# Exchange sum rule and radial Hartree-Fock equations, applied to Zn

A filled subshell contains every magnetic quantum number $m$ and both spins. Summing over them removes all angles from the Hartree-Fock equations and leaves coupled equations in the one variable $r$. The problems below derive these equations and write them out for Zn with a filled 3d shell.

**Premises and conventions.** The atom is nonrelativistic, with a fixed point nucleus of charge $Z$. Hartree atomic units are used: lengths in $a_0$, energies in $E_h$. A subshell $a$ has quantum numbers $n_a,l_a$ and is filled with $q_a=2(2l_a+1)$ electrons. Its orbitals are

$$\phi_{am\sigma}=\frac{P_a(r)}{r}\,Y_{l_am}(\Omega)\,\chi_\sigma ,$$

with one real radial function $P_a$ for all $m$ and both spins $\sigma$. Radial functions of equal $l$ are orthonormal, $\int_0^\infty P_aP_b\,dr=\delta_{ab}$. Spherical harmonics carry the Condon-Shortley phase, so $Y_{lm}^*=(-1)^mY_{l,-m}$. Legendre polynomials are written $\mathcal P_k$, to keep them apart from $P_a$.

Two standard expansions are used. With $\gamma$ the angle between directions 1 and 2, and $r_<,r_>$ the smaller and larger radius,

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\mathcal P_k(\cos\gamma),\qquad
\mathcal P_k(\cos\gamma)=\frac{4\pi}{2k+1}\sum_{q=-k}^{k}Y_{kq}(1)Y_{kq}^*(2).$$

The second one is the addition theorem. Radial integrals are collected in the function

$$\frac{Y^k(ab;r)}{r}=\int_0^\infty\frac{r_<^k}{r_>^{k+1}}P_a(s)P_b(s)\,ds ,$$

where $r_<,r_>$ now refer to $r$ and $s$. The superscript distinguishes $Y^k$ from the spherical harmonic $Y_{kq}$.

## Problem 1: The angular coefficient

Define

$$c^k(lm,l'm')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{lm}^*\,Y_{k,m-m'}\,Y_{l'm'}\,d\Omega ,$$

with $c^k=0$ if $|m-m'|>k$. Express it by 3j symbols and find which $k$ can contribute.

### Solution

The integral of three spherical harmonics is

$$\int Y_{l_1m_1}Y_{l_2m_2}Y_{l_3m_3}d\Omega=\sqrt{\frac{(2l_1+1)(2l_2+1)(2l_3+1)}{4\pi}}\begin{pmatrix}l_1&l_2&l_3\\0&0&0\end{pmatrix}\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}.$$

Replace $Y_{lm}^*$ by $(-1)^mY_{l,-m}$. The factors $4\pi$ and $2k+1$ cancel against the prefactor, which gives

$$c^k(lm,l'm')=(-1)^m\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}.$$

The 3j symbols vanish unless $|l-l'|\le k\le l+l'$. Reversing the signs of all lower entries multiplies a 3j symbol by $(-1)^{l+k+l'}$. The symbol with three zeros is unchanged by this reversal, so it vanishes for odd $l+k+l'$.

The allowed $k$ therefore run from $|l-l'|$ to $l+l'$ in steps of 2. A d orbital paired with a p orbital has $k=1,3$. Two d orbitals have $k=0,2,4$.

## Problem 2: The sum rule

Show that $\sum_{m'}c^k(lm,l'm')^2$ does not depend on $m$. Verify this for $l=2$, $l'=1$, $k=1$.

### Solution

Square the result of Problem 1 and sum:

$$\sum_{m'}c^k(lm,l'm')^2=(2l+1)(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2\sum_{m'}\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}^2 .$$

For $k$ that satisfies the triangle condition, orthogonality of the 3j symbols states

$$\sum_{m_2m_3}\begin{pmatrix}l&k&l'\\m_1&m_2&m_3\end{pmatrix}^2=\frac1{2l+1}.$$

A nonzero symbol requires $m_1+m_2+m_3=0$. With $m_1=-m$ this fixes $m_2=m-m'$ for each $m_3=m'$, so the double sum is the single sum over $m'$ above. Hence

$$\boxed{\sum_{m'=-l'}^{l'}c^k(lm,l'm')^2=(2l'+1)\,T_k(l,l'),\qquad T_k(l,l')=\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2}$$

Outside the triangle condition both sides are zero. The factor $2l'+1$ belongs to the subshell that is summed over.

For a d orbital and a filled p subshell with $k=1$, the squared coefficients are:

| $m$ of the d orbital | $m'=-1$ | $m'=0$ | $m'=1$ | Sum |
|---|---|---|---|---|
| 0 | 1/15 | 4/15 | 1/15 | 2/5 |
| 1 | 0 | 1/5 | 1/5 | 2/5 |
| 2 | 0 | 0 | 2/5 | 2/5 |

Negative $m$ gives the same rows with $m'$ reversed. The entries differ, while each row has the sum $3\,T_1(2,1)=2/5$.

## Problem 3: The direct potential of a filled subshell

Find the electrostatic potential energy of an electron in the charge cloud of a filled subshell $b$.

### Solution

Setting $\gamma=0$ in the addition theorem gives $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$. With two spins, the electron density of the subshell is

$$n_b(r)=2\,\frac{2l_b+1}{4\pi}\,\frac{P_b^2}{r^2}=\frac{q_b}{4\pi}\,\frac{P_b^2}{r^2},$$

which is spherical. In the multipole expansion, $\int\mathcal P_k(\cos\gamma)\,d\Omega_2=4\pi\delta_{k0}$ leaves the term $k=0$:

$$J_b(r)=\int\frac{n_b(s)}{r_{12}}\,d^3s=q_b\int_0^\infty\frac{P_b(s)^2}{r_>}\,ds=\frac{q_b\,Y^0(bb;r)}{r}.$$

All $q_b$ electrons are counted here. If the electron itself belongs to $b$, its own charge is included, and exchange has to remove it.

## Problem 4: Exchange with a filled subshell

The exchange operator of subshell $b$ acts as

$$K_b\phi_{am\sigma}(1)=\sum_{m'\sigma'}\phi_{bm'\sigma'}(1)\int\frac{\phi_{bm'\sigma'}^*(2)\,\phi_{am\sigma}(2)}{r_{12}}\,d2 .$$

Show that the result has the same angular and spin factors as $\phi_{am\sigma}$, and find its radial factor.

### Solution

**Spin.** The integral over spin 2 gives $\delta_{\sigma\sigma'}$. One of the two spin directions in $b$ contributes, with its $2l_b+1=q_b/2$ electrons.

**Angles.** For each $k$, the remaining angular factor is

$$A_k(1)=\sum_{m'}Y_{l_bm'}(1)\int Y_{l_bm'}^*(2)\,\mathcal P_k(\cos\gamma)\,Y_{l_am}(2)\,d\Omega_2 .$$

The addition theorem turns the sum over $m'$ into a Legendre polynomial:

$$A_k(1)=\frac{2l_b+1}{4\pi}\int\mathcal P_{l_b}(\cos\gamma)\,\mathcal P_k(\cos\gamma)\,Y_{l_am}(2)\,d\Omega_2 .$$

The product $\mathcal P_{l_b}\mathcal P_k$ is a polynomial in $\cos\gamma$, hence a finite combination of $\mathcal P_L(\cos\gamma)$. By the addition theorem and orthonormality,

$$\int\mathcal P_L(\cos\gamma)\,Y_{lm}(2)\,d\Omega_2=\frac{4\pi}{2l+1}\,\delta_{Ll}\,Y_{lm}(1).$$

So $A_k(1)=\lambda_kY_{l_am}(1)$ with a number $\lambda_k$. No other spherical harmonic appears.

**The number.** Project the first form of $A_k$ on $Y_{l_am}(1)$ and expand $\mathcal P_k$ by the addition theorem. Each term is an integral over direction 1 times its complex conjugate over direction 2. The azimuthal integrals select $q=m-m'$, so that

$$\lambda_k=\sum_{m'}c^k(l_am,l_bm')^2=(2l_b+1)\,T_k(l_a,l_b)$$

by Problem 2.

**Radial factor.** The volume element $s^2ds$ cancels the two factors $1/s$ of the orbitals, and the integral over $s$ is $Y^k(ab;r)/r$. With $2l_b+1=q_b/2$,

$$K_b\phi_{am\sigma}=\frac1r\left[\frac{q_b}{2}\sum_kT_k(l_a,l_b)\frac{Y^k(ab;r)}{r}P_b(r)\right]Y_{l_am}\,\chi_\sigma .$$

**A formula for the coefficients.** Take $m=0$ and let direction 1 be the $z$ axis in the second form of $A_k$. Then $\gamma=\theta_2$. Since $Y_{l0}$ is proportional to $\mathcal P_l(\cos\theta)$ and $\mathcal P_l(1)=1$, it follows that

$$T_k(l_a,l_b)=\frac12\int_{-1}^{1}\mathcal P_{l_a}(u)\,\mathcal P_k(u)\,\mathcal P_{l_b}(u)\,du .$$

A polynomial integral thus replaces a table of 3j symbols.

## Problem 5: The radial equations

Assemble the closed-shell equations for $P_a$ and identify the self-interaction.

### Solution

The Hartree-Fock equations require the Fock operator

$$F=-\tfrac12\nabla^2-\frac Zr+\sum_b(J_b-K_b)$$

to map each occupied orbital into the space of occupied orbitals. The Laplacian gives

$$-\tfrac12\nabla^2\frac{P_a}{r}Y_{l_am}=\frac1r\left[-\frac12\frac{d^2P_a}{dr^2}+\frac{l_a(l_a+1)}{2r^2}P_a\right]Y_{l_am}.$$

Together with Problems 3 and 4, this shows that $F$ keeps $l$, $m$ and $\sigma$, and that its radial action is the same for all $m$ and $\sigma$. Within the occupied space, $F$ can therefore couple radial functions of equal $l$ alone.

This coupling is a real symmetric matrix. An orthogonal transformation among the $P_a$ of equal $l$ diagonalises it. Applied alike to all $m$ and $\sigma$ of these filled subshells, it leaves the total density matrix unchanged, and with it $F$. In the transformed functions $F\phi_{am\sigma}=\varepsilon_a\phi_{am\sigma}$. Multiplying by $r$ and removing the common factor $Y_{l_am}\chi_\sigma$ gives

$$\boxed{\begin{aligned}&\left[-\frac12\frac{d^2}{dr^2}+\frac{l_a(l_a+1)}{2r^2}-\frac Zr+\sum_bq_b\frac{Y^0(bb;r)}r\right]P_a\\&\quad-\sum_b\frac{q_b}2\sum_k\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^2\frac{Y^k(ab;r)}rP_b=\varepsilon_aP_a\end{aligned}}$$

Both sums over $b$ include $b=a$.

**Self-interaction.** For $b=a$ and $k=0$, $\mathcal P_0=1$ gives $T_0(l_a,l_a)=1/(2l_a+1)$. The exchange coefficient is then $(q_a/2)/(2l_a+1)=1$. It cancels one of the $q_a$ direct terms, and $q_a-1$ remain. The terms of $b=a$ with $k\ge2$ stay in the equation for $l_a\ge1$.

## Problem 6: Computing $Y^k$ on a radial grid

Replace the integral for $Y^k(ab;r)$ by a differential equation with boundary conditions.

### Solution

Write $\rho=P_aP_b$ and split the integral at $s=r$:

$$Y^k=r^{-k}A+r^{k+1}B,\qquad A=\int_0^rs^k\rho\,ds,\qquad B=\int_r^\infty s^{-k-1}\rho\,ds .$$

In the first derivative, the contributions from $A'=r^k\rho$ and $B'=-r^{-k-1}\rho$ cancel:

$$\frac{dY^k}{dr}=-k\,r^{-k-1}A+(k+1)\,r^kB .$$

Differentiating again gives

$$\frac{d^2Y^k}{dr^2}=\frac{k(k+1)}{r^2}Y^k-\frac{2k+1}{r}\rho .$$

The homogeneous solutions are $r^{-k}$ and $r^{k+1}$. The condition $Y^k(0)=0$ excludes the first. It holds because $P_a\propto r^{l_a+1}$ near the origin and $k\le l_a+l_b$, so $B$ stays finite there.

Let the grid end at a radius $R$ beyond which $\rho$ is set to zero. Then $B(R)=0$, and the first derivative gives the outer condition

$$\left.\frac{dY^k}{dr}\right|_R=-\frac kR\,Y^k(R),$$

which excludes $r^{k+1}$. For $k=0$ this is a zero-slope condition. Each $Y^k$ is thus the solution of a linear two-point boundary value problem, a one-dimensional Poisson problem with a centrifugal term.

## Problem 7: The equations for Zn

Take the configuration $1s^2\,2s^2\,2p^6\,3s^2\,3p^6\,3d^{10}\,4s^2$. List the exchange coefficients and write the equations for 3d and 4s.

### Solution

The occupations add up to 30 electrons, equal to the nuclear charge $Z=$ 30. All subshells are filled, so the premises of Problem 5 hold.

The coefficient in front of $Y^k(ab)P_b/r$ is $w_k=(q_b/2)\,T_k(l_a,l_b)$. The integral formula of Problem 4 gives:

| Equation for $a$ | $b$ is s | $b$ is p | $b$ is d |
|---|---|---|---|
| s | $w_0=1$ | $w_1=1$ | $w_2=1$ |
| p | $w_1=1/3$ | $w_0=1,\ w_2=2/5$ | $w_1=2/3,\ w_3=3/7$ |
| d | $w_2=1/5$ | $w_1=2/5,\ w_3=9/35$ | $w_0=1,\ w_2=w_4=2/7$ |

The table is not symmetric, because $w_k$ contains the occupation of $b$ and not that of $a$.

**Equation for 3d.** Here $l(l+1)/2=3$. Collect the direct terms of the other subshells in

$$D=2\sum_{n=1}^{4}Y^0(ns,ns)+6\sum_{n=2}^{3}Y^0(np,np).$$

One of the ten 3d direct terms cancels, so

$$\begin{aligned}&\left[-\frac12\frac{d^2}{dr^2}+\frac3{r^2}-\frac Zr+\frac{D+9\,Y^0(3d,3d)}r-\frac27\,\frac{Y^2(3d,3d)+Y^4(3d,3d)}r\right]P_{3d}\\
&-\frac1{5r}\sum_{n=1}^{4}Y^2(3d,ns)P_{ns}-\frac1r\sum_{n=2}^{3}\left[\frac25Y^1(3d,np)+\frac9{35}Y^3(3d,np)\right]P_{np}=\varepsilon_{3d}P_{3d}.\end{aligned}$$

**Equation for 4s.** The filled 3d shell enters with all ten direct terms, and one of the two 4s terms cancels:

$$\begin{aligned}&\left[-\frac12\frac{d^2}{dr^2}-\frac Zr+\frac{D-Y^0(4s,4s)+10\,Y^0(3d,3d)}r\right]P_{4s}-\frac1r\sum_{n=1}^{3}Y^0(4s,ns)P_{ns}\\
&-\frac1r\sum_{n=2}^{3}Y^1(4s,np)P_{np}-\frac1rY^2(4s,3d)P_{3d}=\varepsilon_{4s}P_{4s}.\end{aligned}$$

The 3d shell acts on 4s through a monopole direct term and a quadrupole exchange term.

## Problem 8: Energy inside the filled 3d shell

Evaluate the interaction of one 3d electron with its own shell for the model function $P_{3d}=Nr^3e^{-\zeta r}$, with an assumed exponent $\zeta=$ 3 $a_0^{-1}$. This function is a trial input, not a solution of the Zn equations, so the energies below belong to the model.

### Solution

Normalisation requires $N^2=(2\zeta)^7/6!$. Multiply the 3d-3d terms of the radial equation by $P_{3d}$ and integrate. With the Slater integrals

$$F^k=\int_0^\infty P_{3d}^2\,\frac{Y^k(3d,3d;r)}r\,dr,$$

the interaction energy of one electron with the other nine is

$$V_{3d}=9F^0-\frac27\left(F^2+F^4\right).$$

Substituting $x=\zeta r$ shows that $F^k=\zeta f_k$, where $f_k$ is the integral for $\zeta=1$. Inserting $Y^k$ from Problem 6 gives:

| $k$ | $f_k$ | $F^k$ in $E_h$ |
|---|---|---|
| 0 | 0.2581 | 0.7744 |
| 2 | 0.1363 | 0.4088 |
| 4 | 0.08887 | 0.2666 |

The result is $V_{3d}=$ 6.777 $E_h$, or 184.4 eV. The terms with $k=2$ and $k=4$ lower the energy by 5.25 eV, which is 2.77 percent of the direct part $9F^0$.

The scaled radius $x=\zeta r$ is the variable in the plot of $Y^k(3d,3d;r)$ for the model function, and in this variable the curves are the same for every $\zeta$. The monopole function $Y^0$ rises towards 1, while $Y^2$ and $Y^4$ pass through a maximum and fall off again. At each radius the function is smaller for larger $k$, in line with the order of the integrals $F^k$.

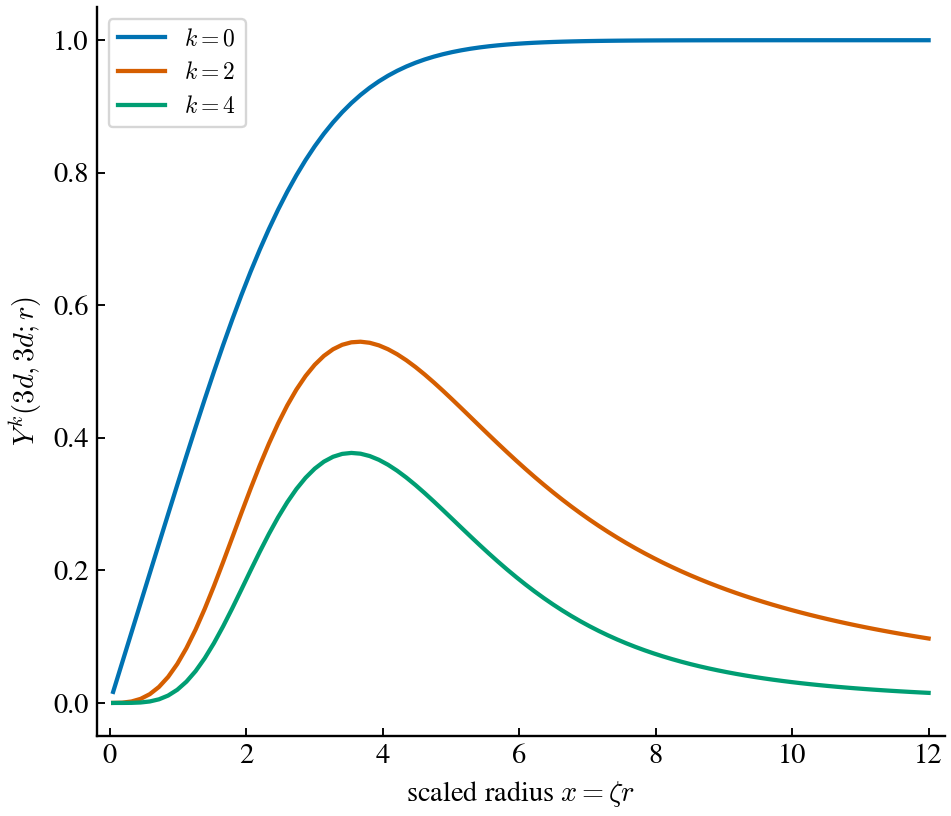

**Effect of omitting $b=a$ in the exchange sum.** The matrix element would then be $10F^0$. It would be too high by

$$10F^0-V_{3d}=F^0+\frac27\left(F^2+F^4\right),$$

which is 26.3 eV in this model. The largest part of this error is $F^0$.

**Energy of the whole shell.** Adding $V_{3d}$ over ten electrons counts each pair twice. The interaction energy within the shell is therefore

$$E_{3d\text{-}3d}=\frac{10}2V_{3d}=45F^0-\frac{10}7\left(F^2+F^4\right),$$

or 33.88 $E_h$ for the assumed exponent. The factor 45 is the number of pairs among ten electrons, and the exchange terms follow from the sum rule without any remaining sum over $m$.